Clearing a resist film in ozonated water: a wrong front and its repair

1. The model

Ozonated water flows through a channel cell, one wall of which carries a novolac film of uniform thickness h₀ and length L. We seek the position x_f(t) of the clearing front, the boundary between bare substrate upstream and remaining film downstream. The attempt in section 2 is wrong, and section 5 mends it. At each "Predict", settle on an answer before reading on.

The coordinate x runs along the flow from the original upstream edge of the film, y is the distance from the wall, and t is the time since stripping began. The distance downstream of the front is s = x − x_f. The results hold under these premises.

(a) The flow is steady and laminar between parallel plates with gap H and mean speed U, so the wall shear rate is γ = 6U/H. For ozone transport the velocity is taken as γy and the liquid as unbounded in y. The wall is treated as flat, whatever the film thickness.

(b) Ozone enters at concentration c₀. It is carried along x by the flow and spreads along y with diffusivity D. Diffusion along x and decay in the liquid are omitted.

(c) Transport limits the stripping: the concentration c is zero on the film. Removing unit volume of film consumes a fixed amount q of ozone, and the products consume none.

(d) Bare substrate and the wall upstream of the film consume no ozone.

(e) At each instant the concentration has the steady profile that belongs to the current position of the front.

The exercise has h₀ = 500 nm, L = 50 mm, H = 1 mm, U = 0.5 m/s and c₀ = 1 mol/m³, so γ = 3000 s⁻¹. We assume D = 2 × 10⁻⁹ m²/s and q = 3 × 10⁴ mol/m³ as model parameters. The rates and times below are therefore those of a model film.

Predict: what is the ozone concentration in the water that arrives at the front?

It is c₀ at all heights, since a uniform concentration satisfies both the transport equation and the condition of no flux into bare substrate. The depleted layer thus starts afresh at the front and travels with it. Over the film,

γy ∂c/∂s = D ∂²c/∂y².   (1)

Put c = c₀f(η), with η = y/δ and δ(s) = (9Ds/γ)^(1/3). Equation (1) becomes f″ + 3η²f′ = 0. With f(0) = 0 and f(∞) = 1 this gives the Lévêque profile,

f(η) = [1/Γ(4/3)] ∫ from 0 to η of exp(−z³) dz,   (2)

where Γ is the gamma function. In our cell δ(L) = 66.9 µm.

Let N(ℓ) be the ozone taken up by a film of length ℓ, per unit time and unit width. It equals the deficit that the flow carries past the end of that film, the integral of γy(c₀ − c) over y. Integration by parts turns the integral of η(1 − f) into half the integral of η²f′, which is 1/[6Γ(4/3)]. Hence

N(ℓ) = γc₀δ(ℓ)²/[6Γ(4/3)].   (3)

The plate-averaged mass-transfer coefficient is defined as k_av(ℓ) = N(ℓ)/(c₀ℓ), so

k_av(ℓ) = Cℓ^(−1/3), with C = (3/2)(D²γ/9)^(1/3)/Γ(4/3).   (4)

For the whole film, k_av(L) = 50.2 µm/s.

2. The wrong attempt

One of the following lines is faulty, and the answer they reach is wrong. Try to locate the fault as you read.

Line W1. The ozone flux into the film at distance s from the front is c₀k_av(s).

Line W2. Dividing the flux by q gives the strip rate As^(−1/3), with A = Cc₀/q.

Line W3. The point that clears at time t lies at x_f(t). At an earlier time t′ its distance from the front was x_f(t) − x_f(t′). Its accumulated loss of thickness must equal h₀:

h₀ = A ∫ from 0 to t of [x_f(t) − x_f(t′)]^(−1/3) dt′.

Predict: if x_f = Ktⁿ, which exponent n makes the right side independent of t?

Line W4. With t′ = ut, the right side is proportional to t^(1 − n/3), so n = 3. What remains is h₀ = AK^(−1/3)β, where

β = ∫ from 0 to 1 of (1 − u³)^(−1/3) du = Γ(1/3)Γ(2/3)/3 = 2π/(3√3).   (5)

The substitution v = u³ makes this Euler's beta integral, and the reflection formula gives Γ(1/3)Γ(2/3) = π/sin(π/3). Numerically β = 1.209.

Line W5. The front follows

x_f(t) = (βAt/h₀)³   (wrong),

and it reaches the end of the film at t_w = h₀L^(1/3)/(βA) = 247 s (wrong).

3. The symptom

Predict: which check exposes the error: the units, the exponent of t, or an ozone balance?

The units pass, because k_av is a velocity and c₀k_av/q is a thickness per time. The exponent cannot reveal a wrong constant factor, because any constant multiple of s^(−1/3) leads to n = 3. That leaves the balance.

Take the first instant, when the film still covers the length L. By line W2, the film volume removed per unit time and width is

∫ from 0 to L of Ax^(−1/3) dx = (3/2)AL^(2/3).

Multiplying by q gives the ozone that this removal needs:

(3/2)Cc₀L^(2/3) = (3/2)N(L).

The attempt spends ozone at 3.76 × 10⁻⁶ mol/(m·s), while by equation (3) the water gives up 2.51 × 10⁻⁶ mol/(m·s). The film is being removed by half as much ozone again as leaves the liquid. The same factor appears at later times, with L replaced by the remaining length L − x_f. The attempt contradicts the uptake from which its own coefficient was defined.

4. The faulty line

Predict: which line brought in the factor 3/2?

It is line W1. The coefficient k_av(s) describes the whole stretch from the front to s, including the part near the front, where the depleted layer is thinner and the flux higher. The film at s thins according to the flux at s. Giving it the stretch average credits it with ozone that was consumed upstream.

Define the local coefficient k(s) as the flux at s divided by c₀. Lengthening a film from s to s + ds adds c₀k(s) ds to its uptake, so

k(s) = d[s k_av(s)]/ds = (2/3)Cs^(−1/3) = (2/3)k_av(s).   (6)

The wall gradient of profile (2) gives the same coefficient by a second route:

k(s) = (D/c₀) ∂c/∂y at y = 0, which is D/[Γ(4/3)δ(s)].

At s = L the local coefficient is 33.5 µm/s, against the average of 50.2 µm/s.

5. The mended derivation

The local strip rate is c₀k(s)/q, that is,

r(s) = as^(−1/3), with a = (c₀/q)(D²γ/9)^(1/3)/Γ(4/3) = (2/3)A.   (7)

At the start, the downstream end of the film thins at r(L) = 1.12 nm/s.

The bookkeeping of line W3 stands, with a in place of A. It can be solved without guessing a power law. Suppose that the front advances continuously from x = 0, and let τ(x) be the time at which it reaches x, with τ(0) = 0. The front spends a time τ′(ξ) dξ between ξ and ξ + dξ, during which the point x thins at the rate a(x − ξ)^(−1/3). Therefore

h₀ = a ∫ from 0 to x of τ′(ξ)(x − ξ)^(−1/3) dξ.   (8)

This is an Abel integral equation for τ′.

Predict: by which power of X − x should equation (8) be multiplied so that integrating over x, up to a fixed point X, leaves a constant kernel?

The power is −2/3, because the two exponents then add to −1 and the length X − ξ scales out. With x = ξ + (X − ξ)v,

∫ from ξ to X of (X − x)^(−2/3)(x − ξ)^(−1/3) dx = Γ(1/3)Γ(2/3) = 3β.

Multiply equation (8) by (X − x)^(−2/3) and integrate x from 0 to X. The left side gives 3h₀X^(1/3). On the right the integrand is nonnegative, so the order of integration can be exchanged, which gives 3βaτ(X). Thus τ(X) = h₀X^(1/3)/(βa), and inverting this relation yields

x_f(t) = (βat/h₀)³ = [2πat/(3√3 h₀)]³.   (9)

Equation (9) applies until the front reaches L, at the clearing time

t_L = h₀L^(1/3)/(βa) = 371 s.   (10)

The front accelerates: clearing the first half of the length takes the fraction 2^(−1/3) of this time, or 79.4%.

The derivation supposed that the film stays unbroken downstream of the front. To confirm this, subtract the accumulated loss from h₀ at a point x > x_f(t). With u = t′/τ(x), the earlier front position is xu³, and the remaining thickness is

h(x, t) = h₀[1 − (1/β) ∫ from 0 to t/τ(x) of (1 − u³)^(−1/3) du].   (11)

For t < τ(x) the upper limit is below 1, so by equation (5) the integral is less than β. The thickness is positive, and no hole opens ahead of the front.

Predict: does the mended front pass the ozone balance over the whole run?

Equations (4) and (7) give N(ℓ) = (3/2)qaℓ^(2/3), and the remaining length is L(1 − u³) with u = t/t_L. The ozone taken from the water per unit width is therefore

(3/2)qaL^(2/3)t_L ∫ from 0 to 1 of (1 − u³)^(2/3) du.

The integral is Γ(1/3)Γ(5/3)/3 = 2β/3. By equation (10) the total is qh₀L, the demand of the entire film, so the balance closes. The wrong front runs through the same positions in two thirds of the time and collects two thirds of this demand.

Predict: would the front be faster or slower if the depleted layer did not restart?

Replace premise (d), for this comparison, by a cleared substrate that consumes ozone as the film does. The layer then stays anchored at x = 0, each point thins at the constant rate ax^(−1/3), and the front lies at (at/h₀)³. That front is slower, and it needs 448 s to reach L. At equal times the restarting layer carries the front farther by the factor

β³ = 1.77.

The gain arises because the approaching front shortens the distance s at each point ahead of it and so raises the strip rate there.

6. The size of the error

Predict: the coefficient was too large by a factor of 3/2. By what factors are the front position and the clearing time wrong?

The position contains the cube of the coefficient, so the attempt puts the front 27/8 times too far downstream. In the model cell:

At 60 s: mended front 0.212 mm, wrong front 0.715 mm.
At 120 s: mended front 1.70 mm, wrong front 5.72 mm.
At 240 s: mended front 13.6 mm, wrong front 45.8 mm.

The clearing time contains the inverse first power, so t_w = (2/3)t_L. The attempt gives 247 s instead of 371 s, which is 124 s too short.

Predict: if the flow is stopped at t_w, is one third of the length still coated?

More than that is coated, because of the cubic law. The front stands at (2/3)³L = 8L/27, or 14.8 mm, and 70.4% of the length still carries film. Equation (11) with upper limit 2/3 gives a thickness of 217 nm at the downstream end, which is 43.3% of the original film. These two percentages do not depend on D, q, c₀ or γ, which cancel in t_w/t_L.

The cost of stopping the flow at t_w can be read from the plot of the two fronts against time, the mended one from equation (9) and the wrong one from line W5, for the model cell with h₀ = 500 nm and L = 50 mm. Both advance as t³ until they reach L, but when the wrong front arrives there, at t_w = 247 s, the mended front has come only to 8L/27 = 14.8 mm. It covers the rest of the length in the last third of the run and arrives at t_L = 371 s.

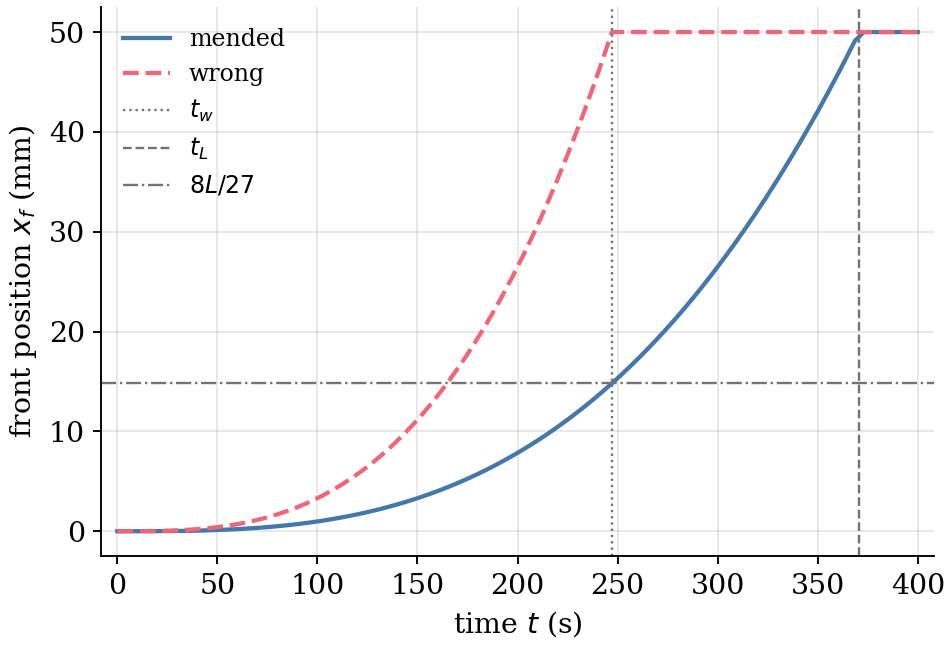

Predict: could the attempt be rescued by using the single value k_av(L) at all points of the film?

That choice satisfies the ozone balance at the first instant, by the definition of k_av. It also makes the film thin uniformly and vanish everywhere at once, with no front, at the time qh₀/[c₀k_av(L)] = 299 s. This is 2β/3 = 0.806 times t_L, and by equation (9) the front has then covered 52.4% of the length. The plate average fixes the total uptake of a film of given length. The time at which a particular point clears is fixed by the local coefficient, integrated over the history of the front.